A grating that absorbs light can still obey a strict rule about the light it returns. Take silicon lines 200 nm high, repeated every 500 nm on a silicon substrate, and light them at 30° with a wavelength of 633 nm, the electric field parallel to the lines. Two reflected beams leave the surface, order 0 and order $-1$, carrying fractions $R_0$ and $R_{-1}$ of the incident power. The lean is the sideways displacement of a line's top relative to its base. Lines A and B below are mirror images, so a half-turn of the sample about its vertical axis changes one into the other.

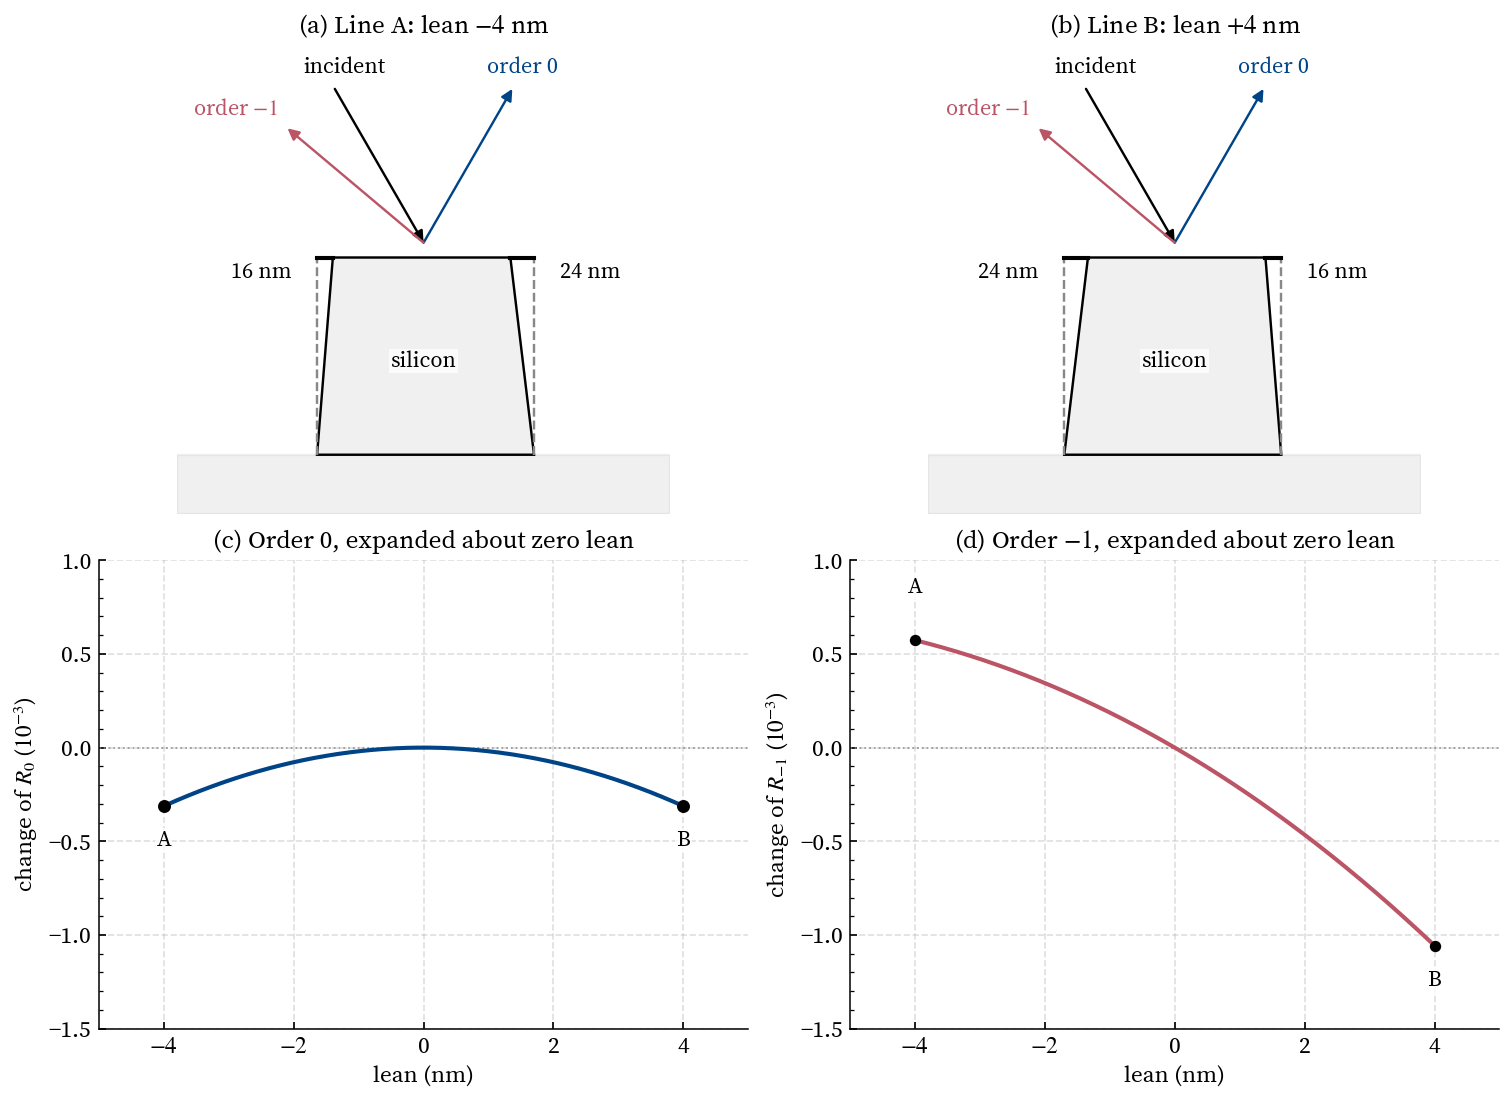

The two black points in panel (c) lie at the same height, and reciprocity puts them there. Send light back along the blue arrow of line A: it leaves along the black one, with the same reflectance as before. Seen in a mirror, this reversed experiment is line B lit from the left at 30°. Hence $R_0$ is the same for A and B, even though silicon absorbs.

Now reverse the red arrow. The light comes in at about 50° from the vertical instead of 30°, so its mirror image is not the experiment drawn in panel (b). Reciprocity leaves $R_{-1}$ free to differ between the two lines, and in panel (d) it does.

These two panels also determine something that neither of them shows: how the power entering the silicon responds to lean. Let $N$ be the fraction of the incident power that is either absorbed in the lines or passed into the substrate. No other reflected order propagates, so

$$N = 1 - R_0 - R_{-1}, \qquad \Delta N = -\Delta R_0 - \Delta R_{-1},$$

where $\Delta$ denotes the change from an upright line. For line A, order 0 loses about $0.3\times10^{-3}$ while order $-1$ gains about $0.6\times10^{-3}$. The silicon therefore receives about $0.3\times10^{-3}$ less than it would in an upright line.

Repeat the sum for line B. Both orders now lose power, so the two contributions add, and the silicon's gain is several times larger than its loss in line A. Leaning the line by the same amount in opposite directions thus has effects on $N$ that differ in both sign and size.

The difference between A and B is simpler still. The contribution of order 0 cancels, leaving

$$N_B - N_A = R_{-1}^{A} - R_{-1}^{B}.$$

The vertical distance between the two points in panel (d) is therefore the extra fraction of power that enters the silicon when A is turned into B. For a 1 mW beam, a distance of $1\times10^{-3}$ on that axis corresponds to 1 µW.

This difference is also the more secure estimate. The curves are low-order polynomials, fixed by lean derivatives from field calculations and, in panel (d), by the calculated difference between A and B. The separate changes from zero lean depend on the polynomial form; the difference does not. The line profile was modelled as a stack of ten slices. Using forty alters the slope of $R_{-1}$ at B by about 5%, so two digits are enough for any of these estimates.

The same balance predicts what happens at a shorter period $\Lambda$. At this wavelength and angle, order $-1$ ceases to propagate when

$$\frac{633\ \text{nm}}{\Lambda} - \sin 30^\circ > 1,$$

that is, below $\Lambda = 422$ nm. Order 0 is then the only reflected beam, and reciprocity fixes it. Turning the sample by half a turn can no longer change $N$, however strongly the lines lean. It may still change how that power is shared between the lines and the substrate. A difference in total intake between the two orientations needs a second reflected beam to balance it.